Mean-field mapping between cut-and-shifted and full pair potentials

Consider two fluids that differ in their pair potential. In the full fluid, two particles a distance r apart have the energy u(r). In the cut-and-shifted fluid, marked cs, they have the energy

u_cs(r) = u(r) − u(r_c) for r < r_c,
u_cs(r) = 0 for r ≥ r_c,   (1)

where r_c is the cutoff distance. We shall convert the free energy, pressure and chemical potential of one fluid into those of the other, and then find how the critical temperature moves. Each step stops at a question marked "Predict". Answer it before you read on.

Conventions and premises

There are N particles in a volume V at temperature T. The number density is ρ = N/V, Boltzmann's constant is k, and β = 1/(kT). The Helmholtz free energy is F, and a = F/N is its value per particle. The pressure is P and the chemical potential per particle is μ. For any quantity X, the symbol ΔX means X_cs − X_full at the same T and ρ. A prime denotes the derivative of a function of one variable.

Premise 1. The particles are identical and classical, and their potential energy is a sum of central pair terms. Each fluid is homogeneous and isotropic, and results per particle are taken in the thermodynamic limit.

Premise 2. The potential u is smooth for r > 0 and has a repulsive core and an attractive well. The cutoff lies beyond the minimum, with u′(r) > 0 for r ≥ r_c. At large r, both |u| and r|u′| decay at least as fast as r^(−m), with m > 3.

Premise 3. The difference between the two potentials is treated in first-order perturbation theory.

Premise 4. In the first-order integral, the radial distribution function g(r) is replaced by 1. This is the mean-field premise.

Premise 5, needed for phase equilibrium. The pressure of the homogeneous phase is a smooth function of ρ and T, also when continued into the two-phase region. Each fluid has a critical temperature, at which ∂P/∂ρ vanishes at some positive density and above which ∂P/∂ρ is positive at every density.

Step 1. Find what has been removed

Define the perturbation w(r) = u(r) − u_cs(r), so that adding w to the cut-and-shifted potential restores the full one.

Predict: is w zero inside the cutoff, where the two potentials give the same force?

It is not. Subtracting (1) from u gives

w(r) = u(r_c) for r < r_c,
w(r) = u(r) for r ≥ r_c.   (2)

The perturbation is a flat plateau joined continuously to the tail of u. By Premise 2, u rises towards zero throughout r ≥ r_c, so it is negative there. Both plateau and tail are therefore negative. The plateau exerts no force on a pair inside the cutoff, but it changes that pair's energy relative to a pair far apart, and so it enters the Boltzmann factor.

Step 2. Switch the perturbation on

Let U_cs be the sum of u_cs over all pairs and W the sum of w over all pairs. Introduce a coupling parameter λ between 0 and 1, and give the system the potential energy U_cs + λW. Its canonical free energy is

F(λ) = −kT ln Q(λ) + F_0, with Q(λ) = ∫ exp[−β(U_cs + λW)] dΓ.

Here dΓ is the volume element of all particle positions. The term F_0 contains the momentum integrals and the factor 1/N!, and does not depend on λ. The end points are F(0) = F_cs and F(1) = F_full.

Predict: which averages appear when F is differentiated once and twice with respect to λ?

One derivative of Q brings down a factor −βW. Dividing by Q turns the integral into a canonical average ⟨…⟩_λ at that coupling, and the factor −kT cancels −β:

dF/dλ = ⟨W⟩_λ.   (3)

The average is a quotient of two integrals. Differentiating its numerator gives −β⟨W²⟩_λ, and differentiating its denominator gives +β⟨W⟩_λ². Hence

d²F/dλ² = −β(⟨W²⟩_λ − ⟨W⟩_λ²) ≤ 0.   (4)

The inequality holds because a variance cannot be negative. Thus ⟨W⟩_λ does not increase with λ, and integrating (3) from 0 to 1 gives the bounds

⟨W⟩_1 ≤ F_full − F_cs ≤ ⟨W⟩_0.   (5)

Since w is negative, W is negative in every configuration. It follows from (5) that F_cs > F_full, a conclusion that uses neither Premise 3 nor Premise 4.

Premise 3 now keeps the term linear in λ in the Taylor series of F about λ = 0, and evaluates it at λ = 1:

F_full − F_cs = ⟨W⟩_0 (first order).   (6)

Step 3. Turn the average into a radial integral

Define g(r) so that, in the cut-and-shifted fluid, the mean number of other particles between r and r + dr from a chosen particle is 4πρg(r)r² dr. The mean perturbation energy between that particle and all others is then 4πρ ∫_0^∞ w g r² dr.

Predict: is ⟨W⟩_0 equal to N times this integral?

Multiplying by N counts each pair twice, once from each member, so a factor 1/2 is needed. Insert the result in (6), divide by N, and reverse the sign to match the definition of Δ:

Δa = −2πρ ∫_0^∞ w(r) g(r) r² dr.   (7)

Step 4. Apply the mean-field premise

Predict: with g = 1, how does Δa depend on density and on temperature?

In (7), the integral depends on the state through g alone. With g = 1 it becomes a constant, so Δa is proportional to ρ and independent of T. Split the integral at r_c and use (2). The plateau contributes u(r_c) times the integral of r² from 0 to r_c, which is u(r_c)r_c³/3. Therefore

Δa = Kρ, with K = −2π [∫_(r_c)^∞ u r² dr + u(r_c)r_c³/3].   (8)

This is the mapping for the free energy. The constant K is the sum of two positive parts,

K_tail = −2π ∫_(r_c)^∞ u r² dr,
K_shift = −(2π/3) u(r_c) r_c³.   (9)

Predict: the repulsive core keeps particles apart, so what does g = 1 assume inside the cutoff?

Because w is constant there, the inner part of (7) equals −u(r_c)N_in/2, where N_in is the mean number of neighbours within r_c. Their arrangement inside that sphere does not enter. Premise 4 thus amounts to two statements: the neighbours beyond r_c are spread uniformly, and the number within r_c is

N_in = (4π/3)ρr_c³.

To see how the result responds to this count, take instead g = 0 below a core diameter d < r_c and g = 1 above it. The plateau integral then runs from d to r_c, and K is replaced by

K_core = K − (d/r_c)³ K_shift.   (10)

The mapping itself uses K, and (10) will serve as a comparison.

Step 5. Combine the two parts

Predict: which operation on the tail integral produces a term that cancels u(r_c)r_c³/3?

Integrate by parts, with r³/3 as the antiderivative of r². The boundary term at infinity vanishes because m > 3, leaving

∫_(r_c)^∞ u r² dr = −u(r_c)r_c³/3 − (1/3) ∫_(r_c)^∞ r³u′ dr.

The first term on the right cancels the plateau term in (8), so

K = (2π/3) ∫_(r_c)^∞ r³u′(r) dr.   (11)

The constant K is therefore a moment of the force that the cutoff removes. By Premise 2 the integrand is positive, so K > 0, in agreement with the sign found from (5). Differentiating with respect to the lower limit gives dK/dr_c = −(2π/3)r_c³u′(r_c) < 0. Hence K falls monotonically to zero as the cutoff grows.

Step 6. Evaluate K for a Mie potential

The Mie n-m potential, with n > m > 3, is

u(r) = Cε[(σ/r)^n − (σ/r)^m],
C = [n/(n − m)] (n/m)^(m/(n − m)).   (12)

It crosses zero at r = σ. Setting u′ = 0 locates its minimum at r_min = σ(n/m)^(1/(n − m)), and the factor C makes u(r_min) = −ε. Premise 2 requires r_c > r_min. Write x = σ/r_c.

Predict: for a long cutoff, which is larger, K_tail or K_shift?

Take a single power (σ/r)^p with p > 3. Its tail integral and its plateau term are

∫_(r_c)^∞ (σ/r)^p r² dr = σ³x^(p−3)/(p − 3),
(σ/r_c)^p r_c³/3 = σ³x^(p−3)/3.

Using these in (9), once with p = n and once with p = m, gives

K_tail = 2πCεσ³ [x^(m−3)/(m − 3) − x^(n−3)/(n − 3)],
K_shift = (2π/3)Cεσ³ [x^(m−3) − x^(n−3)].   (13)

As x → 0 the terms with the smaller exponent dominate, and K_shift/K_tail tends to (m − 3)/3. In that limit the two parts are equal for m = 6, and the shift part is the larger for m > 6.

To add the parts, use 1/(p − 3) + 1/3 = p/[3(p − 3)]:

K = (2π/3)Cεσ³ [m x^(m−3)/(m − 3) − n x^(n−3)/(n − 3)].   (14)

Whenever n is twice m, equation (12) gives C = 4. For the Lennard-Jones potential, n = 12 and m = 6, the bracket in (14) is 2x³ − 4x⁹/3, and

Δa = (16/3)πρεσ³ x³ (1 − 2x⁶/3).   (15)

For the Mie 14-7 potential the bracket is 7x⁴/4 − 14x¹¹/11, and

Δa = (14/3)πρεσ³ x⁴ (1 − 8x⁷/11).   (16)

Both expressions are positive for r_c > r_min, since x < 1 there.

Step 7. Differentiate the free energy

For the whole system, (8) reads ΔF = NΔa = KN²/V.

Predict: does the chemical potential change by Δa, as the free energy per particle does?

It changes by twice that amount. The pressure is −∂F/∂V at fixed N and T, and the chemical potential is ∂F/∂N at fixed V and T. Applying these derivatives to KN²/V gives

ΔP = KN²/V² = Kρ² = ρΔa,   (17)

Δμ = 2(N/V)K = 2ρK = 2Δa.   (18)

The factor 2 undoes the sharing of pairs in Step 3. The free energy per particle carries half of each pair term, whereas an added particle creates new pairs and brings in the whole of each. The results also satisfy the identity μ = a + P/ρ, because Δa + ΔP/ρ = 2Δa.

The entropy is −∂F/∂T at fixed N and V. Since K does not depend on T, the two fluids have the same entropy under these premises, and their internal energies per particle differ by Δa.

Step 8. Check the pressure by a second route

For a continuous pair potential, the virial theorem gives

P = ρkT − (2π/3)ρ² ∫_0^∞ r³u′(r) g(r) dr,

where u and g are those of the fluid in question.

Predict: does the plateau of w contribute to the difference between the two virial pressures?

The plateau has zero slope, and u_cs is continuous at r_c, so there is no impulsive force at the cutoff. The derivative u_cs′ equals u′ inside the cutoff and zero outside. For this check, take the two fluids to have the same g inside r_c, and take g = 1 outside. The inner integrals then cancel in the difference, and the outer integral belongs to the full fluid alone:

ΔP = (2π/3)ρ² ∫_(r_c)^∞ r³u′ dr.

By (11) this is Kρ², which reproduces (17). The agreement needs both parts of K, since a free energy built from K_tail alone would give a pressure difference too small by K_shift ρ².

Step 9. Locate the critical temperature

The mapping connects states of equal T and ρ. Suppose that the full fluid has a liquid of density ρ_l in equilibrium with a vapour of density ρ_v < ρ_l.

Predict: do the same two densities coexist in the cut-and-shifted fluid?

They do not. By (17) and (18), their pressures would differ by (ρ_l² − ρ_v²)K and their chemical potentials by 2(ρ_l − ρ_v)K. The new coexisting densities ρ_1 and ρ_2 must instead solve

P_full(ρ_1) + Kρ_1² = P_full(ρ_2) + Kρ_2²,
μ_full(ρ_1) + 2ρ_1 K = μ_full(ρ_2) + 2ρ_2 K.

Predict: can the cut-and-shifted fluid have its critical point at or above the critical temperature of the full fluid?

Call the two critical temperatures T_crit,cs and T_crit,full. Differentiating (17) at fixed T gives

∂P_cs/∂ρ = ∂P_full/∂ρ + 2ρK.   (19)

For T ≥ T_crit,full, the first term on the right is non-negative at every density, by Premise 5 and continuity. The second is positive. No isotherm of the cut-and-shifted fluid has a point of zero slope in this temperature range, and so

T_crit,cs < T_crit,full.   (20)

For the rate of this lowering, write P_ρ, P_ρρ and P_ρT for partial derivatives of P_full. On a critical isotherm the slope (19) has a minimum of value zero, which gives the two conditions

P_ρ + 2ρK = 0 and P_ρρ/2 + K = 0.   (21)

Suppose that the solution (ρ_crit, T_crit) varies smoothly with K and that P_ρT is not zero. Differentiating the first condition along this solution gives

2(P_ρρ/2 + K) dρ_crit/dK + P_ρT dT_crit/dK + 2ρ_crit = 0.

The second condition removes the first term. Therefore

dT_crit/dK = −2ρ_crit/P_ρT,   (22)

with P_ρT evaluated at the critical point. The size of the shift thus depends on the equation of state as well as on K.

Step 10. Close the problem with a model equation of state

Add one more premise: the full fluid is described by hard spheres of diameter σ with a mean-field attraction. The attraction is counted as in Step 3, with g = 0 for r < σ and g = 1 for r > σ. It adds −Aρ to the free energy per particle, and hence −Aρ² to the pressure:

P_full = kT f(ρ) − Aρ², with A = −2π ∫_σ^∞ u r² dr.   (23)

The hard-sphere pressure has the form kT f(ρ) because a hard-sphere Boltzmann factor is 0 or 1 at any temperature. Adding (17) gives

P_cs = kT f(ρ) − (A − K)ρ².

Predict: does the critical density move in this model?

For K < A, the conditions (21) become

kT f′(ρ) = 2(A − K)ρ and kT f″(ρ) = 2(A − K).

Dividing the first by the second gives f′ = ρf″, which contains neither A nor K. The critical density is therefore the same in both fluids. The first condition then makes the critical temperature proportional to A − K, so

T_crit,cs/T_crit,full = 1 − K/A.   (24)

This agrees with (22), because here P_ρT = kf′ = 2ρ_crit A/T_crit,full, which gives dT_crit/dK = −T_crit,full/A.

For the 14-7 potential, A = 8πεσ³(1/4 − 1/11) = (14/11)πεσ³. Dividing the K of (16) by this value gives the fractional lowering

K/A = (11x⁴ − 8x¹¹)/3.   (25)

It depends on r_c and σ only through x = σ/r_c, and is independent of ε and the function f.

To obtain the temperatures themselves, choose the Carnahan–Starling form for the hard spheres. With the sphere volume v = πσ³/6 and the packing fraction η = vρ, it reads

f = φ(η)/v, with φ(η) = η(1 + η + η² − η³)/(1 − η)³.

Two differentiations give

φ′ = (1 + 4η + 4η² − 4η³ + η⁴)/(1 − η)⁴,
φ″ = (8 + 20η − 4η²)/(1 − η)⁵.

The condition f′ = ρf″ becomes φ′ = ηφ″. Multiplying it by (1 − η)⁵ and collecting terms gives

1 − 5η − 20η² − 4η³ + 5η⁴ − η⁵ = 0.

This polynomial is positive at η = 0 and negative at η = 1. It decreases between them, because the one positive term of its derivative, 20η³, is outweighed by the derivative of −20η². Its single root in that interval is η_crit = 0.1304, and the first critical condition with K = 0 gives

kT_crit,full = 2η_crit A/[vφ′(η_crit)] = 0.09433 A/v.   (26)

The mapping (8), (17) and (18) rests on Premises 1 to 4. The inequality (20) also needs Premise 5. Equation (24) needs the model (23) and K < A in addition, and (26) needs the Carnahan–Starling form.

Numerical illustration: a Mie 14-7 model of CF₄

Represent each CF₄ molecule by one Mie 14-7 site, with the assumed parameters ε/k = 220 K and σ = 0.42 nm. All results below are mean-field estimates for this model and are not measured properties of CF₄. The critical temperatures, and the cutoff derived from them, are those of the equation of state (23) with the Carnahan–Starling form. Choose the cutoff r_c = 2.5σ = 1.05 nm, which lies beyond r_min = 1.10σ, so that x = 0.400. Take the state T = 250 K and ρ = 9 nm⁻³, for which ρσ³ = 0.667.

Predict: the pair energy at the cutoff has a magnitude of 0.654 % of the well depth. Will the critical temperature fall by a similar percentage?

Equation (13) gives K_tail = 0.161 εσ³ and K_shift = 0.214 εσ³, with the sum K = 0.375 εσ³. The plateau acts on N_in = 43.6 neighbours of each molecule and supplies 57.1 % of K, more than the tail does.

From (16), (17) and (18), the cut-and-shifted model lies above the full one by

Δa = 4.74 meV per molecule,
ΔP = 6.83 MPa,
Δμ = 9.48 meV per molecule.

Subtracting these three amounts from the values for the cut-and-shifted fluid gives the mean-field estimates for the full fluid at the same temperature and density.

The attraction constant is A = 4.00 εσ³, which exceeds K, so (24) applies. Equations (26) and (24) give

T_crit,full = 158.5 K,
T_crit,cs = 143.6 K.

The chosen temperature is above both, so both model fluids are homogeneous in the chosen state. The critical temperature falls by 14.9 K, or 9.38 %. This is more than ten times the percentage in the question, because K sums the removed energy over all neighbours, inside and outside the cutoff. With the core emptied as in (10), taking d = σ, the fall would be 9.03 %.

Since K decreases monotonically with the cutoff, (25) also fixes the cutoff needed for a chosen tolerance. Setting K/A = 0.01 and solving for x gives x = 0.229. To keep the critical temperature of the cut-and-shifted model within 1 % of that of the full model, the cutoff must be at least 4.38σ, or 1.84 nm.

How quickly does the fall of the critical temperature die away as the cutoff grows? The plot shows the fractional fall K/A of (25) for the 14-7 potential against r_c/σ, with its shift and tail parts and the pair energy at the cutoff, |u(r_c)|/ε; none of these curves depends on ε or σ separately. The shift part exceeds the tail part throughout, and at long cutoffs K/A decays only as x⁴ while the pair energy decays as x⁷, so the pair energy is already far below 1 % of the well depth when K/A reaches that tolerance at r_c = 4.38σ.

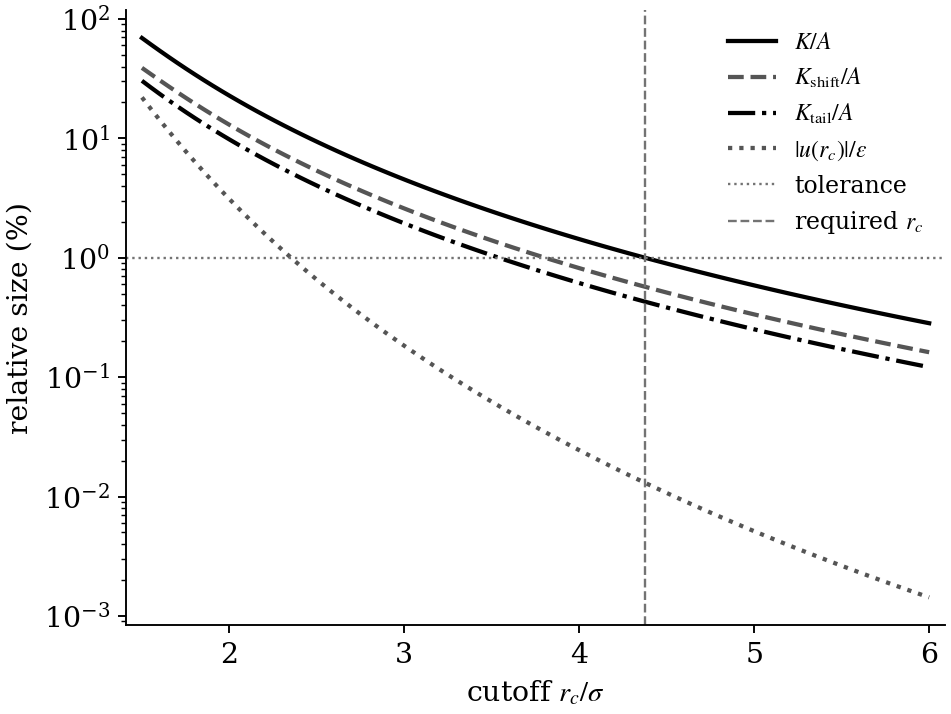

